Congruent evaporation pressures of silica and germania

An oxide MO₂, with M standing for Si or Ge, that evaporates by the reaction

MO₂(condensed) → MO(g) + ½ O₂(g)     (1)

produces two gases. Equilibrium supplies one relation between their two pressures, so a second relation is needed to fix them. For evaporation into vacuum it comes from congruence: the oxide keeps its composition because the escaping vapour carries away M and O in the ratio 1 : 2. We derive the equilibrium relation, convert pressures into fluxes, impose congruence on the fluxes and solve for the pressures.

Premises and conventions

The temperature is T, the Boltzmann constant is k_B and the gas constant is R. Chemical potentials and reaction quantities are molar, and the standard pressure is p₀ = 100 kPa. The index i stands for MO or O₂. The mass of a molecule is m_i, and its flux J_i counts molecules leaving per unit area and unit time.

(a) The oxide is a single condensed phase of composition MO₂₋δ at uniform temperature, in internal equilibrium up to and including its surface. The oxygen deficit δ may have either sign. We take |δ| ≪ 1 and drop δ against unity. The phase is stable, in the sense that its oxygen chemical potential falls as δ rises, and no second condensed phase forms.

(b) The vapour consists of MO and O₂ and of no other species. Both are classical ideal gases.

(c) Of the molecules of species i that strike the surface from an equilibrium gas, a fraction α_i is incorporated into the oxide. This condensation coefficient, with 0 < α_i ≤ 1, is independent of δ and of the pressures.

(d) The rate at which the surface emits a species is set by the state of the oxide and is the same whether or not gas is present above it.

(e) The oxide evaporates into vacuum, so that no emitted molecule returns.

The equilibrium relation

Let μ_M and μ_O be the chemical potentials of the two elements in the oxide. At fixed temperature, and with the pressure dependence of the condensed phase left out as a further premise, the Gibbs–Duhem relation reads dμ_M + (2 − δ) dμ_O = 0. Hence d(μ_M + 2μ_O) = δ dμ_O, which vanishes in the limit of small δ taken in (a). The sum is therefore a function of temperature, the molar Gibbs energy g° of the stoichiometric oxide:

μ_M + 2μ_O = g°.     (2)

A gas in equilibrium with the oxide has μ_MO = μ_M + μ_O and μ_O₂ = 2μ_O. Adding the first of these to half of the second and using (2) gives

μ_MO + ½ μ_O₂ = g°.     (3)

By (b), each gas has μ_i = μ_i° + RT ln(p_i/p₀), where μ_i° is its chemical potential at the standard pressure. Substitution into (3) yields

RT ln[(p_MO/p₀)(p_O₂/p₀)^(1/2)] = −ΔG°,

where ΔG° = μ_MO° + ½ μ_O₂° − g° = ΔH° − TΔS° is the standard Gibbs energy of reaction (1), and ΔH° and ΔS° are its standard enthalpy and entropy. The law of mass action is thus

K = (p_MO/p₀)(p_O₂/p₀)^(1/2) = exp(−ΔG°/RT).     (4)

The constant K is dimensionless and refers to one formula unit of MO₂. At a given temperature, equation (4) leaves one degree of freedom. A change of δ shifts μ_O, and with it p_O₂, while p_MO follows in proportion to p_O₂^(−1/2).

Throughout, p_i means the pressure that species i would have in a gas in equilibrium with the oxide in its current state. It is a property of the oxide and remains defined when the gas is pumped away.

From pressures to fluxes

In the equilibrium gas, species i has the number density n_i = p_i/(k_BT). The velocity component u directed toward the surface has the normalized Maxwell distribution

f(u) = [m_i/(2πk_BT)]^(1/2) exp[−m_i u²/(2k_BT)].

Molecules with u > 0 reach the surface within a time dt if they start within a distance u dt of it. The number of impacts per unit area and time is therefore

Z_i = n_i ∫₀^∞ u f(u) du.

The integral of u exp[−m_i u²/(2k_BT)] from zero to infinity is k_BT/m_i, so

Z_i = n_i [k_BT/(2πm_i)]^(1/2) = p_i/(2πm_i k_BT)^(1/2).     (5)

By (c), the flux that condenses is α_i Z_i. In equilibrium, detailed balance requires the surface to emit each species at the rate at which it condenses. By (d), this emission continues unchanged when the gas is removed, and by (e) nothing condenses to offset it. The net flux into vacuum is then given by the Hertz–Knudsen formula

J_i = α_i p_i/(2πm_i k_BT)^(1/2).     (6)

Conservation of composition

Let the oxide have the surface area A and contain N_M atoms of M and N_O atoms of oxygen. An MO molecule removes one atom of each element, and an O₂ molecule removes two oxygen atoms:

dN_M/dt = −A J_MO,
dN_O/dt = −A (J_MO + 2J_O₂).

Differentiating δ = 2 − N_O/N_M and inserting these rates gives

N_M dδ/dt = −dN_O/dt + (2 − δ) dN_M/dt = A [2J_O₂ − (1 − δ) J_MO].     (7)

The composition is conserved when the bracket vanishes. With δ dropped against unity, the condition of congruent evaporation is

J_MO = 2J_O₂.     (8)

Insert (6) on both sides. The common factor (2πk_BT)^(−1/2) cancels, leaving α_MO p_MO/m_MO^(1/2) = 2α_O₂ p_O₂/m_O₂^(1/2). The two pressures therefore stand in the ratio

r = p_MO/p_O₂ = 2 (α_O₂/α_MO)(m_MO/m_O₂)^(1/2).     (9)

This is the second relation that was needed.

The congruent pressures

Putting p_MO = r p_O₂ into (4) gives K = r (p_O₂/p₀)^(3/2). The right side increases monotonically from zero without bound, so there is one positive solution. Marking congruent values with an asterisk, we have

p*_O₂/p₀ = (K/r)^(2/3),     p*_MO/p₀ = (rK²)^(1/3).     (10)

We now add the last premise:

(f) The two condensation coefficients are equal, α_MO = α_O₂ = α.

Then α cancels from (9), r = 2(m_MO/m_O₂)^(1/2), and (10) becomes

p*_O₂/p₀ = [(K/2)(m_O₂/m_MO)^(1/2)]^(2/3),     (11)

p*_MO/p₀ = [2K² (m_MO/m_O₂)^(1/2)]^(1/3).     (12)

These are the congruent evaporation pressures under premises (a) to (f). The ratio of molecular masses may be replaced by the equal ratio of molar masses.

The masses appear because conservation of composition constrains the fluxes. At equal pressures the lighter molecule leaves faster, so the heavier one needs a pressure higher than its share of the flux would suggest. With the atomic masses 15.999 amu for O, 28.085 amu for Si and 72.630 amu for Ge, MO is heavier than O₂ for both oxides, and r exceeds 2:

Silica: r = 2.35, p*_O₂/p₀ = 0.566 K^(2/3), p*_SiO/p₀ = 1.33 K^(2/3).

Germania: r = 3.33, p*_O₂/p₀ = 0.449 K^(2/3), p*_GeO/p₀ = 1.49 K^(2/3).

In each line K is the equilibrium constant of reaction (1) for that oxide.

Evaporation rate and temperature dependence

Each MO molecule that leaves accounts for one formula unit of oxide. The congruent evaporation rate J* is therefore the MO flux, and inserting (12) into (6) gives

J* = α p₀ (2K²)^(1/3) / [(2πk_BT)^(1/2) (m_MO² m_O₂)^(1/6)].     (13)

The rate is proportional to α, although the pressures do not depend on it. The mass lost per unit area and time is Γ = J*(m_MO + ½ m_O₂), and a flat surface of an oxide of mass density ρ recedes at the speed v = Γ/ρ.

Both pressures are proportional to K^(2/3), with prefactors independent of temperature. The van 't Hoff equation, d ln K/d(1/T) = −ΔH°/R, then gives

d ln p*_i/d(1/T) = −2ΔH°/(3R).     (14)

The slope corresponds to the enthalpy 2ΔH°/3, which is the reaction enthalpy per mole of gas, since reaction (1) yields 3/2 moles of gas per mole of oxide.

Stability of the congruent state

To see that the oxide moves toward this state, let y = p_O₂/p*_O₂ measure its departure from congruence at fixed temperature. Equation (4) gives p_MO = p*_MO y^(−1/2). Since the fluxes are proportional to the pressures,

J_O₂ = ½ J* y,     J_MO = J* y^(−1/2).

With δ again dropped against unity, equation (7) becomes

N_M dδ/dt = A J* (y − y^(−1/2)).     (15)

For y > 1 the right side is positive. The oxygen deficit grows, and by (a) the oxygen chemical potential falls, so y decreases. For y < 1 the right side is negative, the deficit shrinks and y increases. From either side the oxide is driven toward y = 1, so the congruent state is stable.

Numerical illustration: a silica evaporation source

Consider a silica source held at 1700 °C, that is T = 1973.15 K, in vacuum. We describe it by a model oxide that obeys premises (a) to (f), with the assumed parameters ΔH° = 780 kJ/mol and ΔS° = 250 J/(mol K) at this temperature, α = 0.02 and ρ = 2200 kg/m³. The values that follow are those of this model.

The standard Gibbs energy of reaction is ΔG° = ΔH° − TΔS° = 286.7 kJ/mol, and (4) gives K = 2.57 × 10⁻⁸. The molecular masses are m_SiO = 44.08 amu and m_O₂ = 32.00 amu, so (m_O₂/m_SiO)^(1/2) = 0.852. Equations (11) and (12) give

p*_O₂ = 4.93 × 10⁻⁶ p₀ = 0.493 Pa,
p*_SiO = 1.16 × 10⁻⁵ p₀ = 1.16 Pa.

By (14), the enthalpy governing their temperature dependence is 520 kJ/mol, and both rise at the relative rate 2ΔH°/(3RT²) = 1.61 % per kelvin.

From (13), SiO leaves the source at J* = 2.07 × 10²⁰ molecules per square metre and second. Equation (6) gives an O₂ flux of 1.03 × 10²⁰ in the same unit, half of J*, as congruence requires. The source loses mass at Γ = 0.0206 g/(m² s), and its surface recedes at v = 9.38 nm/s.

A single crossing, at p*_O₂ = 0.493 Pa and the flux J*, marks the congruent state when J_SiO and 2J_O₂ from (4) and (6) are plotted against p_O₂ for this model at T = 1973.15 K and α = 0.02. To its right 2J_O₂ exceeds J_SiO, so the oxygen deficit grows and p_O₂ falls. To its left SiO is lost in excess and p_O₂ rises, so the source moves toward the crossing from either side.

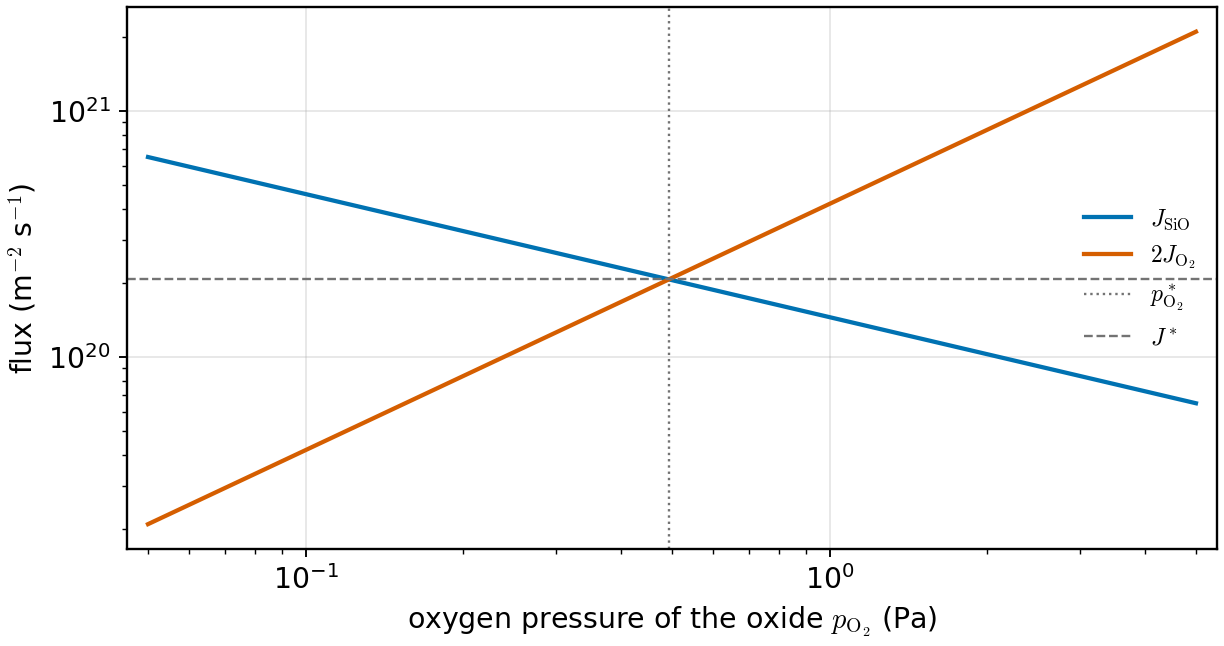

